**The adiabatic precursor film and its pancake thickness**

**The system and its conventions**

A drop of squalane spreads on oxidized silicon. It is modelled as a nonvolatile Newtonian liquid of viscosity η and surface tension γ. The edge advances at constant speed U along +x, and ahead of the drop runs a thin film of thickness h(x), uniform in the third direction.

- Spreading coefficient: S = γ_SV − γ_SL − γ, with γ_SV the tension of the dry solid. We take S > 0.
- Film energy per area, relative to the dry solid: P(h) − S, with P(h) = A/(12πh²) and A > 0. One constant A serves at every thickness.
- Disjoining pressure: Π(h) = −dP/dh = A/(6πh³). It lowers the pressure in the liquid by Π.
- Molecular length a and capillary number Ca: a² = A/(6πγ), Ca = ηU/γ.

The results to derive are

h(x) = a²/(Ca x), ending at h = e = a √(3γ/(2S)), with length scale L = a²/(Ca e).

**Route 1: forces in the film**

Pause and predict: the film keeps its shape while it moves. What is the mean velocity of the liquid at each x?

It is U. In the frame of the moving profile the flux is the same at every x, and it vanishes at the tip because the liquid neither evaporates nor runs ahead. Hence the mean velocity in the frame of the solid is U everywhere.

Step 1. For small slopes, a pressure gradient drives a parabolic flow, with no slip at the solid and no shear at the free surface. Its mean velocity is (h²/3η)(−dp/dx). With p = −Π − γh″, this gives

3ηU/h² = dΠ/dx + γh‴.

Step 2. Drop the curvature term for now. Since dΠ/dx = −(A/(2πh⁴)) dh/dx,

dh/dx = −(6πηU/A) h² = −(Ca/a²) h².

Pause and predict: does the film thin exponentially or as a power of x?

Write the equation as d(1/h)/dx = Ca/a². The reciprocal thickness grows linearly, so with x measured from the point where 1/h would vanish,

h(x) = a²/(Ca x).

Step 3. Check the dropped term. For this profile the ratio of |γh‴| to 3ηU/h² is 2Ca²(h/a)⁶. The solution therefore holds for h ≪ a Ca^(−1/3).

Step 4. Find the end of the film. Let the tip be in local equilibrium, and advance it by dx at thickness e. The new film costs (P(e) − S)dx. Its volume e dx is drawn from the neighbouring film, whose energy changes by −P′(e) e dx = eΠ(e)dx.

Pause and predict: which condition fixes e?

The total change must vanish:

S = P(e) + eΠ(e) = A/(12πe²) + A/(6πe²) = A/(4πe²).

With A = 6πγa² this becomes e = a √(3γ/(2S)). The same condition makes the energy (V/e)(P(e) − S) of a flat film of fixed volume V stationary, so e is the thickness of a resting pancake.

Step 5. Setting h = e in the profile puts the tip at x = L = a²/(Ca e). The stretch between a thickness h₁ > e and the tip has length L(1 − e/h₁), which tends to L for h₁ ≫ e.

Step 6. Find the dissipation. The viscous force per unit width on a column of base dx is 3ηU dx/h. Summed from x = 0 to L,

3ηU ∫ dx/h = 3ηU Ca L²/(2a²) = 3γa²/(2e²) = S.

Dissipation per unit time is this force times U. The film dissipates SU, the whole power supplied by the spreading coefficient.

**Route 2: a minimum principle for moving columns**

This route uses no pressure and no force balance. It follows columns of liquid and applies Onsager's variational principle: among possible velocities, the actual ones minimise the rate of change of the free energy plus half the dissipation rate.

Step 1. Label each column by m, the liquid volume per unit width between it and the tip. Its position is X(m,t), and its reciprocal thickness is s = 1/h = −∂X/∂m. A volume dm covers the length s dm, so the energy is F = ∫ f(s) dm with

f(s) = s(P − S) = As³/(12π) − Ss.

Step 2. Find the friction. Among velocity profiles v(z) with no slip at the solid and a given mean V, the least value of η∫(dv/dz)² dz belongs to v = 3(hz − z²/2)V/h² and equals 3ηV²/h. Each volume dm thus dissipates 3ηs²V² dm.

Pause and predict: the tip is free to move. What does the variation give there that it does not give inside the film?

Step 3. Write V = ∂X/∂t and integrate by parts, with the velocity prescribed at the drop end of the film. Apart from a fixed term from that end,

dF/dt = f′(s)V at m = 0, plus ∫ (∂f′/∂m) V dm.

Add half the dissipation, ½∫3ηs²V² dm, and minimise over V. This gives two conditions:

- Inside: 3ηs²V + ∂f′/∂m = 0.
- At the tip: f′(s) = 0.

Here f′(s) = As²/(4π) − S. The tip condition gives 1/s² = e² = A/(4πS), so the pancake thickness follows from the free end without a separate argument.

Step 4. For steady motion V = U in every column. The inside condition becomes ∂s/∂m = −(Ca/a²)s, so

s = (1/e) exp(−Ca m/a²).

Pause and predict: the thickness grows exponentially with the volume behind the tip. Is the film infinitely long?

Step 5. Its length is the integral of s over m from 0 to ∞, which is a²/(Ca e) = L. The length stays finite although the volume does not. Now measure x from the far end, so that x = ∫ s dm′ taken from m to ∞. This equals a²s/Ca, and therefore h = 1/s = a²/(Ca x), as before.

Step 6. The dissipation rate is ∫3ηs²U² dm = 3ηU²a²/(2Ca e²) = SU, again the whole of S.

**Why S drops out of the macroscopic angle**

Let the drop behind the film end in a straight wedge of angle θ, with zero pressure where θ is read. When the whole edge advances by dx, the energy released per unit width and unit advance is

γ_SV − γ_SL − γ cos θ = S + γ(1 − cos θ).

Pause and predict: how much is left for the liquid behind a thickness h₁?

The film from h₁ to the tip dissipates S(1 − e²/h₁²) = S − 3γa²/(2h₁²) per unit advance. The remainder is

γ(1 − cos θ) + 3γa²/(2h₁²).

S has cancelled. Choose h₁ within the range of the film solution and without reference to S. If the dissipation behind h₁ depends on η, U, γ, a, h₁ and θ alone, then the relation between θ and U does not contain S.

**A worked model**

Take assumed parameters: γ = 0.03 N/m, η = 0.03 Pa s, A = 5 × 10⁻²⁰ J and S = 0.0005 N/m. Let the edge move at 0.001 mm/s. Then:

- a = 0.297 nm and Ca = 1.00 × 10⁻⁶
- pancake thickness e = 2.82 nm
- length L = 0.0313 mm
- upper thickness scale a Ca^(−1/3) = 29.7 nm

At h₁ = 10 nm the curvature term is 0.00289 of the viscous term, and the slope has magnitude 0.00113. The film between this thickness and the tip is 0.0225 mm long and dissipates 92.0 percent of SU.

Pause and predict: S becomes four times as large, with everything else fixed. What happens to e and L?

Since e varies as S^(−1/2), it halves. L varies as 1/e, so it doubles. The longer, thinner film dissipates four times the power, which matches the fourfold supply SU.

The film thickness h is plotted against the position x for γ = 0.03 N/m, η = 0.03 Pa s, A = 5 × 10⁻²⁰ J and U = 0.001 mm/s, with vertical lines at the tips for S = 0.0005 N/m and for four times that value. Both films follow the same curve, each only as far as its own line, where the thickness drops from e to zero. The larger S thus leaves the profile behind the first tip unchanged and adds a thinner stretch ahead of it.

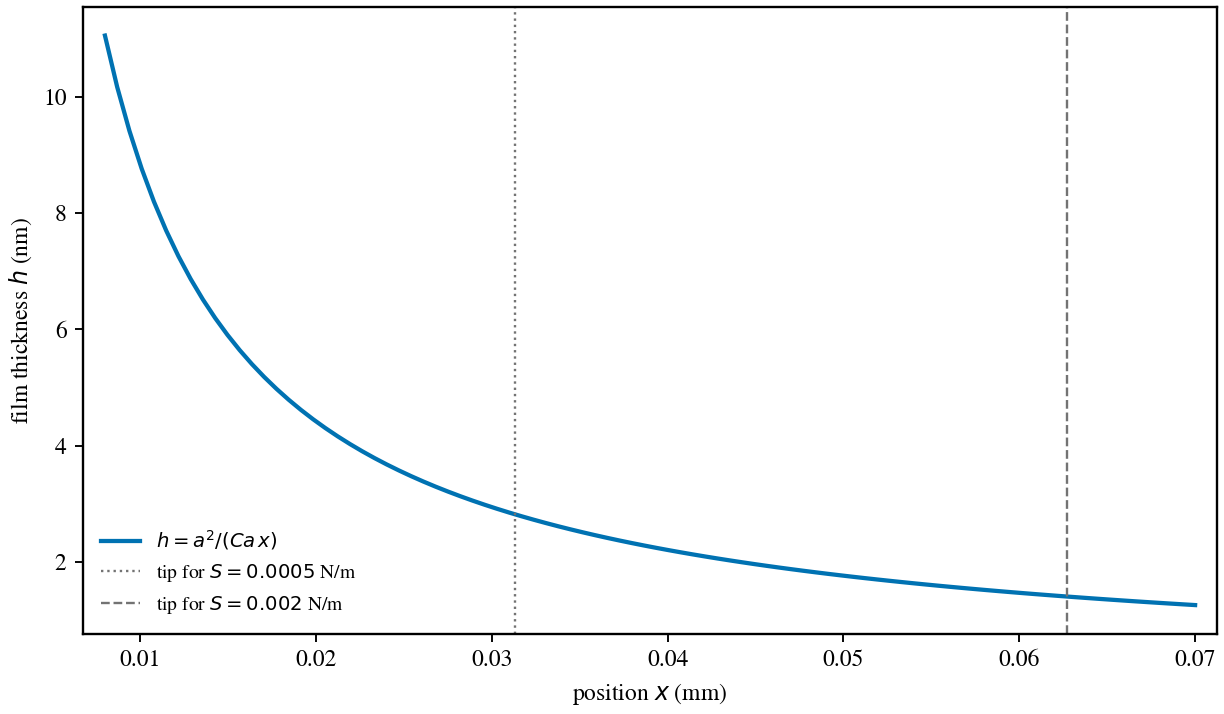

**What each route assumes**

Both routes assume a nonvolatile Newtonian liquid without slip, steady motion without inertia or gravity, small slopes, S > 0, and P(h) = A/(12πh²) with one positive A down to the thickness e. Both leave out the energy of surface curvature in the film, which requires h ≪ a Ca^(−1/3).

Route 1 further assumes:

- the lubrication form of the momentum balance, with a pressure uniform across the thickness;
- local equilibrium at the tip, introduced as a separate condition.

Route 2 further assumes:

- Onsager's principle, with friction linear in velocity;
- columns that keep their order and their volume;
- a tip that is free to move and has no friction of its own, from which the tip condition follows;
- a prescribed velocity at the drop end, with the film continued to unlimited volume when its full length is computed.